Uniform electron gas, plane-wave states filled up to the Fermi wave vector $k_F$. For the exchange energy I need pairs of occupied states, equal in spin, whose wave vectors differ by a given $\mathbf q$. So: take an occupied $\mathbf k$, add $\mathbf q$, and ask whether the result is occupied too. I drew six trial states in a plane through the centre of the Fermi sphere, with $\mathbf q$ lying in that plane.

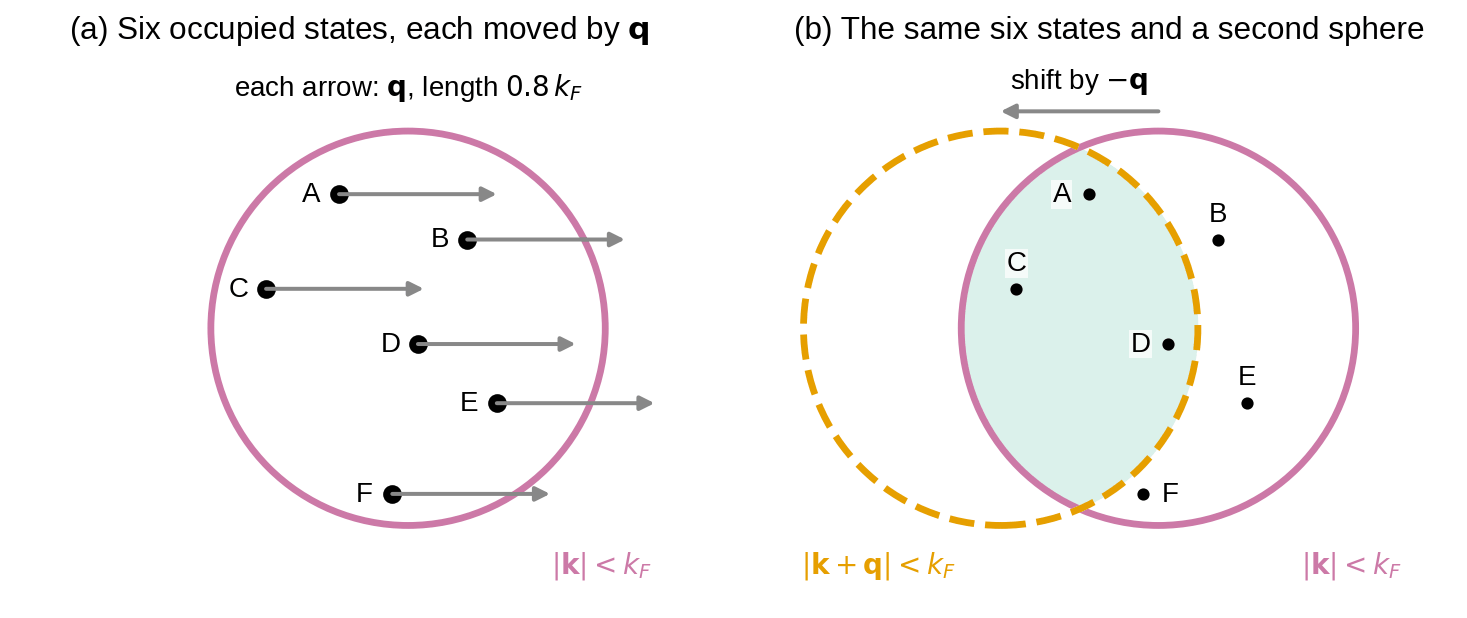

**Panel (a), one state at a time.** An arrow tip inside the circle means a pair; a tip outside means none. What catches my eye is D and F. F starts further left, so its tip also ends further left, yet only one of the two tips is still inside.

Perhaps what matters is the room to the right at each state's own height. Quick check, with lengths in units of $k_F$: F lies about 0.85 below the centre and 0.1 to the left. At that height the circle's half-width is $\sqrt{1-0.85^2}\approx0.53$, so the room is about $0.53+0.1\approx0.6$. The arrow needs 0.8. D, close to the horizontal diameter, has more than 0.9. That settles it.

**Panel (b), all states at once.** The arrows in (a) point right, but the dashed sphere has moved left. It marks the *starting points* that work: $|\mathbf k+\mathbf q|<k_F$ is a sphere centred at $-\mathbf q$. A start must also be occupied, which leaves the shaded lens. I listed the letters whose tips stayed inside in (a), then the letters on the shading in (b). Same list. No arrows needed any more.

**How much of the sphere is lens?** In the plane of the drawing, the shaded fraction of the solid circle is

$$\frac{2}{\pi}\left(\arccos0.4-0.4\sqrt{0.84}\right)\approx0.50 .$$

But the states fill a sphere, and F makes me suspect that the fraction there is smaller. Along a horizontal line at distance $h$ from the axis through both centres, the solid circle has a chord of length $2\sqrt{1-h^2}$. The last 0.8 of it is lost, whatever $h$ is. On the axis that leaves 60% of the chord; at F's height, only about a quarter. Where the two outlines cross, nothing is left. Turning the drawing about the axis gives each line a weight proportional to $h$, which favours just those lines that lose most.

Sum over the rings, with $c=\sqrt{1-h^2}$ and therefore $h\,dh=-c\,dc$:

$$V_{\rm lens}=2\pi\int_{0.4}^{1}(2c-0.8)\,c\,dc=2\pi\times0.288 .$$

Divided by the sphere's volume $4\pi/3$, this is $1.5\times0.288=0.432$. So the suspicion holds: half of the disc, but only 43% of the sphere.

**What the lens does for exchange.** For general $s=q/k_F$ the same sum gives the fraction

$$O(s)=1-\frac{3s}{4}+\frac{s^3}{16},$$

down to zero at $s=2$, where the spheres only touch. The Coulomb interaction weights each transfer by $4\pi/q^2$, while the number of transfers of length $q$ grows as $4\pi q^2$. The two factors of $q^2$ cancel, so $O(s)$ itself says how much each interval of $s$ contributes to the exchange energy.

Then I can ask how much comes from transfers no longer than the arrow in (a):

$$\frac{\int_0^{0.8}O\,ds}{\int_0^{2}O\,ds}=\frac{0.8-0.24+0.0064}{0.75}\approx0.76 .$$

The arrow is only 40% of the longest possible transfer, the sphere's diameter, yet about three quarters of the Coulomb exchange energy is already collected by the time $q$ reaches its length. An interaction that weakens small $q$, as a screened one does, therefore cuts where the lens is fattest.